# Why does bimolecular Langmuir–Hinshelwood growth slow down when I add more of one reactant?

I am modelling the deposition of silicon dioxide from silane and oxygen at 673 K. With species $A$ and $B$ competing for the same surface sites, the growth-rate law is

$$R=\frac{k\,K_AP_A\,K_BP_B}{(1+K_AP_A+K_BP_B)^2}.$$

At fixed $P_B$ this should peak at $K_AP_A=1+K_BP_B$, with $R_{\max}=kK_BP_B/[4(1+K_BP_B)]$ and a negative order in $A$ beyond the peak. I can differentiate, but I don't see what the surface is doing. Is there a smallest model that gives exactly this, with numbers?

---

## Answer

Two neighbouring sites suffice. One site holds at most one molecule, so two is also the minimum for a reaction between adsorbed $A$ and adsorbed $B$. The rate peaks when $A$ covers half the sites: below that, adding $A$ raises the coverage of $A$ by a larger fraction than it lowers the coverage of $B$; above it, the fractional loss of $B$ is the larger.

### The model

Let $A$ be oxygen and $B$ silane. The premises are:

- Each site is empty (0) or holds one intact molecule, $A$ or $B$. Molecules on the two sites do not interact.
- An empty site gains $A$ at the rate $d_AK_AP_A$ and $B$ at the rate $d_BK_BP_B$. The molecules desorb at the rates $d_A$ and $d_B$.
- A pair in state $AB$ or $BA$ reacts at the rate $k_r$, by $\mathrm{SiH_4+O_2\to SiO_2+2H_2}$. The oxide unit joins the film, the hydrogen leaves, and the fresh surface offers two empty sites.
- Reaction is slow compared with adsorption and desorption, so I keep the leading order in $k_r$.

Write $a=K_AP_A$ and $b=K_BP_B$. Without reaction, balancing adsorption against desorption on one site gives

$$\theta_0=\frac{1}{1+a+b},\qquad \theta_A=\frac{a}{1+a+b},\qquad \theta_B=\frac{b}{1+a+b}.$$

The sites are independent, so the probabilities of the nine pair states are products of these. Two of the nine states can react, and the number of reactions per pair and unit time is

$$r=k_r\,(p_{AB}+p_{BA})=2k_r\,\theta_A\theta_B=\frac{2k_r\,ab}{(1+a+b)^2}.$$

This is your law, counted per pair, with $k=2k_r$.

### The peak without differentiating

The sites not covered by $A$ are shared between $B$ and vacancies in the ratio $b:1$, whatever the value of $a$. Hence

$$\theta_B=\frac{b}{1+b}\,(1-\theta_A),\qquad r=\frac{2k_r\,b}{1+b}\;\theta_A(1-\theta_A).$$

At fixed $P_B$ the prefactor is constant. The remaining factor is

$$\theta_A(1-\theta_A)=\tfrac14-\left(\theta_A-\tfrac12\right)^2,$$

which has its single maximum, $1/4$, at $\theta_A=1/2$. Since $\theta_A$ rises steadily from 0 towards 1 as $a$ grows, that coverage is reached at one pressure:

$$\frac{a}{1+a+b}=\frac12\;\Longleftrightarrow\; a=1+b,\qquad r_{\max}=\frac{2k_r\,b}{4(1+b)}.$$

### The order in A

The order is the logarithmic slope of the rate at fixed $P_B$ and temperature. From the formula for $\theta_A$, $\partial\theta_A/\partial\ln P_A=\theta_A(1-\theta_A)$. Therefore

$$n_A=\frac{\partial\ln r}{\partial\ln P_A}
=\left(\frac{1}{\theta_A}-\frac{1}{1-\theta_A}\right)\theta_A(1-\theta_A)
=1-2\theta_A=\frac{1+b-a}{1+b+a}.$$

It starts at $+1$ for small $P_A$, crosses zero at the peak, and tends to $-1$ for large $P_A$.

The rate also has a symmetry: replacing $a$ by $(1+b)^2/a$ leaves $r$ unchanged and reverses the sign of $n_A$. Half the peak pressure and twice the peak pressure thus give equal growth rates with opposite orders.

### With numbers

The following parameters are assumed for the model at 673 K; they are not measured properties of the silane–oxygen process:

- adsorption constants $K_A$ = 0.05 Pa⁻¹ and $K_B$ = 0.1 Pa⁻¹
- reaction rate $k_r$ = 30 s⁻¹
- density of isolated site pairs $n_p$ = 2.5 nm⁻²
- film volume per oxide unit $v$ = 0.045 nm³

Each reaction adds the volume $v$, so the film thickens at the speed $g=n_p\,v\,r$. I fix the silane pressure at 20 Pa, which makes $b$ = 2.0. The peak then lies at $a$ = 3.0, or an oxygen pressure of 60.0 Pa. There each pair reacts 10.0 times per second, and the film grows at 1.12 nm/s.

| Oxygen pressure (Pa) | $\theta_A$ | $g$ (nm/s) | Order $n_A$ |
|---:|---:|---:|---:|
| 15.0 | 0.200 | 0.720 | 0.600 |
| 30.0 | 0.333 | 1.000 | 0.333 |
| 60.0 | 0.500 | 1.125 | 0 |
| 120 | 0.667 | 1.000 | -0.333 |
| 240 | 0.800 | 0.720 | -0.600 |

The second and fourth rows show the symmetry, as do the first and last.

The plot below shows both coverages and the relative rate $r/r_{\max}$ against the oxygen pressure, with the silane pressure fixed at 20 Pa and the adsorption constants as above. Oxygen coverage rises and silane coverage falls throughout, and the rate peaks where $\theta_A$ reaches one half, at 60.0 Pa. On the logarithmic pressure axis the rate falls off equally on both sides of the peak: for lack of oxygen on the left, for lack of silane on the right.

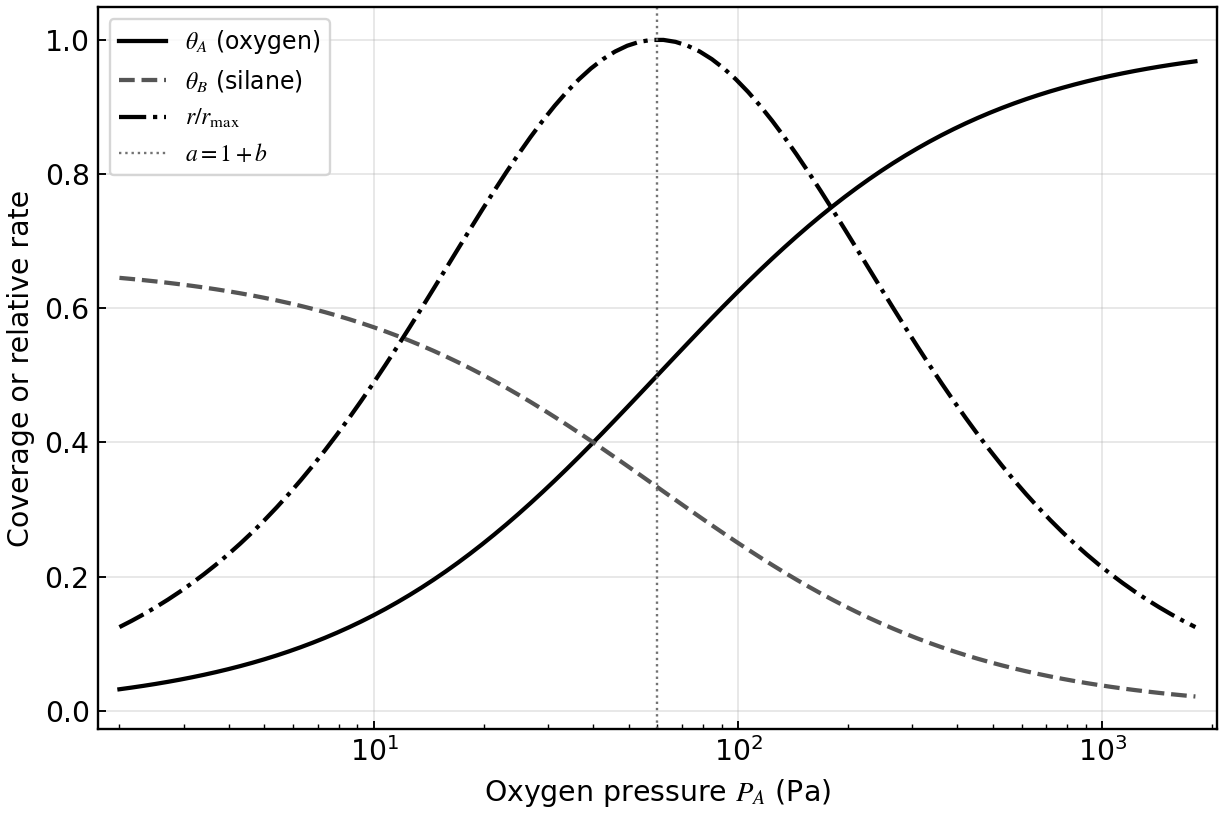

### What the slow-reaction premise does

The nine-state model can also be solved with the reaction kept in the balance equations. Reaction removes $AB$ and $BA$ pairs, and adsorption has to replace them. This changes the state probabilities by an amount of first order in $k_r$, and so changes $r$ at second order.

For a concrete case, take assumed desorption rates $d_A=d_B$ = 10⁴ s⁻¹. At the pressures of the peak found above, the stationary solution of the nine balance equations gives 9.9886 reactions per pair and second. This is 0.11 percent below the leading-order value. The closed formula is the limit $k_r/d_A\to0$, $k_r/d_B\to0$ of this model.

### Comparison with the general law

Now take a large surface on which every site has $z$ neighbours, with the same premises. There are $z/2$ pairs per site. Adsorption equilibrium without interactions still makes neighbouring sites independent, so each pair contributes $2k_r\theta_A\theta_B$. Per site,

$$R=\frac z2\,2k_r\,\theta_A\theta_B=z\,k_r\,\theta_A\theta_B .$$

This is the general law with $k=zk_r$. Compared term by term:

| | Two-site model, per pair | General law, per site |
|---|---|---|
| Rate constant $k$ | $2k_r$ | $zk_r$ |
| Peak position | $a=1+b$ | $a=1+b$ |
| Peak rate | $2k_rb/[4(1+b)]$ | $kb/[4(1+b)]$ |
| Order in $A$ | $(1+b-a)/(1+b+a)$ | $(1+b-a)/(1+b+a)$ |

The number of neighbours per site enters through the prefactor alone. The peak position and the order are already those of two sites, because both follow from $\theta_A(1-\theta_A)$. Raising the silane pressure moves the peak to a higher oxygen pressure and lifts its height towards $k/4$, the limit in which $A$ and $B$ each cover half the surface and no site is empty.